\section*{Premises and sign convention}

I want the thickness at which a water film on the wall of a cylindrical pore loses its stability, and the relative humidity at which the pore then fills. The setting is a pore of radius $R=$ 4 nm with hydroxylated silica walls, as a model of one pore in a porous dielectric, at $T=$ 300 K. I write $x=p/p_{\mathrm{sat}}$ for the vapour pressure relative to saturation over a flat liquid surface, $t$ for the film thickness, $\gamma$ for the liquid--vapour surface tension, $V_m$ for the molar volume of the liquid and $R_g$ for the gas constant.

The premises are these. The vapour is ideal and the liquid incompressible, and I leave out the work done on the liquid by the change of vapour pressure. The tension $\gamma$ is independent of curvature. Liquid at distance $z$ from the wall feels the van der Waals law of a flat wall. Drawing liquid from vapour with $x<1$ then costs, per unit volume,
\begin{equation}
\Delta=\frac{R_gT}{V_m}\ln\frac1x>0 .
\label{eq:delta}
\end{equation}

For the wall and the vapour interacting across the liquid, I use the Hamaker constant $H$ in the convention
\begin{equation}
W(t)=-\frac{H}{12\pi t^2},\qquad
\Pi(t)=-\frac{dW}{dt}=-\frac{H}{6\pi t^3},
\label{eq:conv}
\end{equation}
where $W$ is the energy per unit area of a flat film and $\Pi$ is the disjoining pressure. A positive $\Pi$ thickens the film. I write $A=|H|$ for the magnitude.

By ``wetting'' I mean that a flat wall carries a stable film at $x<1$, and that its thickness grows without bound as $x\to1$.

The model parameters are assumed: $A=$ 60 meV, $\gamma=$ 0.07 J/m$^2$ and $V_m=$ 18 cm$^3$/mol. The numbers below therefore belong to this model.

\section*{Energy of the film in the pore}

I compare a pore holding a film of thickness $t$ with the completely filled pore. The first has a liquid--vapour surface of radius $R-t$ and lacks the liquid between $z=t$ and $z=R$. Per unit length, the difference in grand potential is
\begin{equation}
\Omega(t)=2\pi\gamma(R-t)+2\pi\int_t^R (R-z)\,[\Pi(z)-\Delta]\,dz .
\label{eq:omega}
\end{equation}
Its derivative is
\begin{equation}
\frac{d\Omega}{dt}=2\pi(R-t)\left[\Delta-\Pi(t)-\frac{\gamma}{R-t}\right].
\label{eq:slope}
\end{equation}
A film is in equilibrium where the bracket vanishes. There the second derivative is
\begin{equation}
\Omega''(t)=2\pi(R-t)\left[-\frac{d\Pi}{dt}-\frac{\gamma}{(R-t)^2}\right],
\label{eq:curv}
\end{equation}
and the film is stable against a uniform change of thickness if this is positive. Both attempts below start from these equations.

\section*{First attempt (wrong)}

\textbf{This attempt contains an error of sign, and its answer is wrong.}

I reason that van der Waals forces attract, so the Hamaker constant must be positive, and I set
\begin{equation}
H=+A .
\label{eq:bad}
\end{equation}
The convention \eqref{eq:conv} then gives $\Pi=-A/(6\pi t^3)$, and the equilibrium condition becomes
\begin{equation}
\ln\frac1x=\frac{V_m}{R_gT}\left[-\frac{A}{6\pi t^3}+\frac{\gamma}{R-t}\right].
\label{eq:badx}
\end{equation}
The bracket rises steadily from $-\infty$ at $t\to0$ to $+\infty$ at $t\to R$, so each humidity has one equilibrium thickness. For its stability, I put $d\Pi/dt=+A/(2\pi t^4)$ into \eqref{eq:curv}:
\begin{equation}
\Omega''(t)=-2\pi(R-t)\left[\frac{A}{2\pi t^4}+\frac{\gamma}{(R-t)^2}\right]<0 .
\label{eq:badcurv}
\end{equation}
Each equilibrium is a maximum of $\Omega$. A slightly thinner film shrinks, and a slightly thicker one grows.

Wrong answer: no film thickness between $0$ and $R$ is stable. The stability limit lies at $t=0$, and the pore holds no adsorbed film before it fills.

\section*{The symptom}

The answer denies the very film I set out to study. To see whether the curvature of the pore is responsible, I remove it. For $R\to\infty$ at fixed $t$, equation \eqref{eq:badx} becomes
\begin{equation}
\ln\frac1x=-\frac{V_mA}{6\pi R_gT\,t^3}<0 ,
\end{equation}
so a film on a flat wall would need $x>1$. With the model parameters and a thickness of 0.699 nm, it would need $x=$ 1.011, a supersaturated vapour. Its energy per unit area, $\Delta t+W(t)$, has the second derivative $-A/(2\pi t^4)$, so even this equilibrium is unstable.

Both findings contradict the premise of wetting. The fault survives without any curvature, so it must sit in the wall term.

\section*{The faulty line}

The faulty line is \eqref{eq:bad}. In the convention \eqref{eq:conv}, $H>0$ means that the wall and the vapour attract each other across the liquid, which thins the film. Wetting requires the opposite. On a flat wall, equilibrium demands $\Delta=\Pi(t)$, and with $\Delta>0$ this needs $\Pi>0$, hence $H<0$. The line must read
\begin{equation}
H=-A,\qquad \Pi(t)=+\frac{A}{6\pi t^3},\qquad A>0 .
\label{eq:good}
\end{equation}
The flat film now has $t=[A/(6\pi\Delta)]^{1/3}$, which grows without bound as $x\to1$. The second derivative of its energy is $+A/(2\pi t^4)$, so it is stable. The premise of wetting is met.

\section*{Mended derivation}

With \eqref{eq:good}, the integral in \eqref{eq:omega} can be done in closed form:
\begin{equation}
\Omega(t)=2\pi\gamma(R-t)+\frac{A(R-t)^2}{6Rt^2}-\pi(R-t)^2\Delta .
\label{eq:closed}
\end{equation}
Setting its derivative to zero gives the equilibrium condition
\begin{equation}
\Delta=F(t),\qquad F(t)=\frac{A}{6\pi t^3}+\frac{\gamma}{R-t}.
\label{eq:F}
\end{equation}
The wall term falls with thickness, while the capillary term rises. At equilibrium,
\begin{equation}
\Omega''(t)=2\pi(R-t)\left[\frac{A}{2\pi t^4}-\frac{\gamma}{(R-t)^2}\right]=-2\pi(R-t)\,F'(t).
\label{eq:goodcurv}
\end{equation}
Thus the film is stable while $F$ falls with $t$. Stability ends at $F'(t_c)=0$, that is, at $(R-t_c)^2=2\pi\gamma t_c^4/A$. Both $R-t_c$ and $t_c^2$ are positive, so I take the positive root:
\begin{equation}
R-t_c=t_c^2\sqrt{\frac{2\pi\gamma}{A}} .
\label{eq:limit}
\end{equation}
With $b=\sqrt{2\pi\gamma/A}$ this is a quadratic equation, whose positive solution is
\begin{equation}
t_c=\frac{\sqrt{1+4bR}-1}{2b}.
\label{eq:tc}
\end{equation}

A film can also ripple along the pore. Let the radius of the vapour core be $a=R-t$ plus $\epsilon\cos kz'$, with $z'$ along the axis. To second order in $\epsilon$, the mean change of energy per unit length is
\begin{equation}
\delta\Omega=\frac{\epsilon^2}{4}\left[\Omega''(t)+2\pi\gamma a k^2\right].
\label{eq:ripple}
\end{equation}
The added term is positive for $k\neq0$. Axisymmetric ripples therefore do not destabilise the film before \eqref{eq:limit} is reached, and the limit of long wavelength sets the threshold.

\section*{Why the pore fills at this limit}

The second derivative
\begin{equation}
F''(t)=\frac{2A}{\pi t^5}+\frac{2\gamma}{(R-t)^3}
\end{equation}
is positive for $0<t<R$, and $F$ diverges at both ends. So $F$ has a single minimum, at $t_c$. For $\Delta>F(t_c)$ there are two equilibria: a stable film thinner than $t_c$, and an unstable one thicker than $t_c$. As the humidity rises, $\Delta$ falls and the two approach each other. They merge at $\Delta=F(t_c)$. For any smaller $\Delta$, the slope \eqref{eq:slope} is negative over the whole range $0<t<R$, and the film grows until the pore is full.

I assume that the humidity is raised slowly from the dry side, and that the film does not cross the energy barrier by a fluctuation before the barrier vanishes. Condensation then occurs at
\begin{equation}
\ln\frac1{x_c}=\frac{V_m}{R_gT}\left[\frac{A}{6\pi t_c^3}+\frac{\gamma}{R-t_c}\right].
\label{eq:xc}
\end{equation}
Eliminating $A$ with \eqref{eq:limit} gives the equivalent form
\begin{equation}
\ln\frac1{x_c}=\frac{V_m\gamma}{R_gT}\,\frac{3R-2t_c}{3(R-t_c)^2}.
\label{eq:compact}
\end{equation}

The same elimination in \eqref{eq:closed} gives the energy of the film above that of the filled pore at the limit:
\begin{equation}
\Omega(t_c)=\pi\gamma(R-t_c)\left(1-\frac{t_c}{3R}\right)>0 .
\label{eq:excess}
\end{equation}
It amounts to 4.27 eV per nm of pore length. The filled pore is already the lower state when the film gives way, so the limit marks the end of a metastable film.

\section*{Size of the error in the 4 nm pore}

Equation \eqref{eq:tc} gives $t_c=$ 0.699 nm, and \eqref{eq:xc} gives $x_c=$ 0.849. The first attempt put the limit at zero thickness, so its error in thickness is the whole of $t_c$. The corresponding liquid fills the fraction
\begin{equation}
1-\left(1-\frac{t_c}{R}\right)^2
\end{equation}
of the pore volume. This is 31.9\% just before condensation, where the first attempt predicted no liquid.

The sign also shifts the humidity assigned to a film of given thickness. I compare \eqref{eq:badx} with the mended balance \eqref{eq:F} at three thicknesses:

\begin{center}
\begin{tabular}{ccc}
$t$ (nm) & $x$, mended sign & $x$, wrong sign\\
\hline
0.349 & 0.799 & 0.949\\
0.699 & 0.849 & 0.867\\
1.05 & 0.840 & 0.845
\end{tabular}
\end{center}

In the mended column the middle entry is the largest, as the minimum of $F$ at $t_c$ requires. In the wrong column $x$ falls from row to row, in line with the steady rise of the bracket in \eqref{eq:badx}.

With the mended sign, the equilibrium humidity climbs to a maximum at $t_c$ and then falls, whereas with the wrong sign it falls throughout and has no maximum. The curves give $x$ against $t$ from \eqref{eq:F} and \eqref{eq:badx}, with $R=$ 4 nm, $T=$ 300 K, $A=$ 60 meV, $\gamma=$ 0.07 J/m$^2$ and $V_m=$ 18 cm$^3$/mol held fixed. On the mended curve, the rising part left of $t_c$ is the stable film, and the falling part is the unstable one.

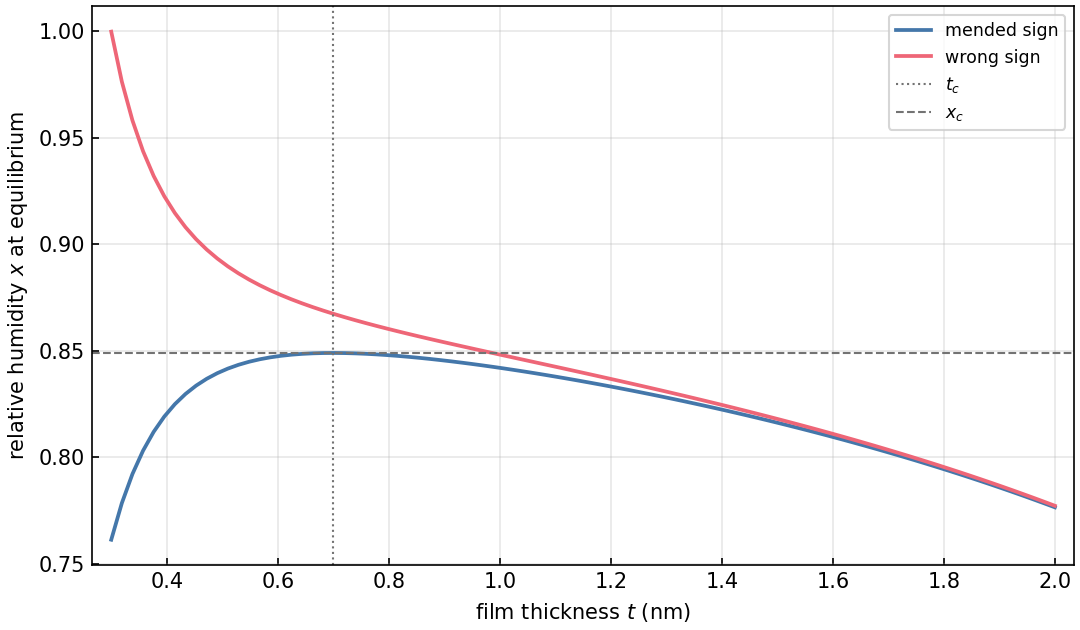

At $t=t_c$ the two balances differ by twice the wall term. With \eqref{eq:limit}, the ratio of the humidities is
\begin{equation}
\frac{x_{\mathrm{wrong}}}{x_c}=\exp\left[\frac{2V_m\gamma\,t_c}{3R_gT(R-t_c)^2}\right],
\end{equation}
which equals 1.022 here. The wrong sign raises the humidity assigned to this film by 1.9 percentage points. It also turns a film at the edge of stability into one that is unstable at this and every other thickness in the pore.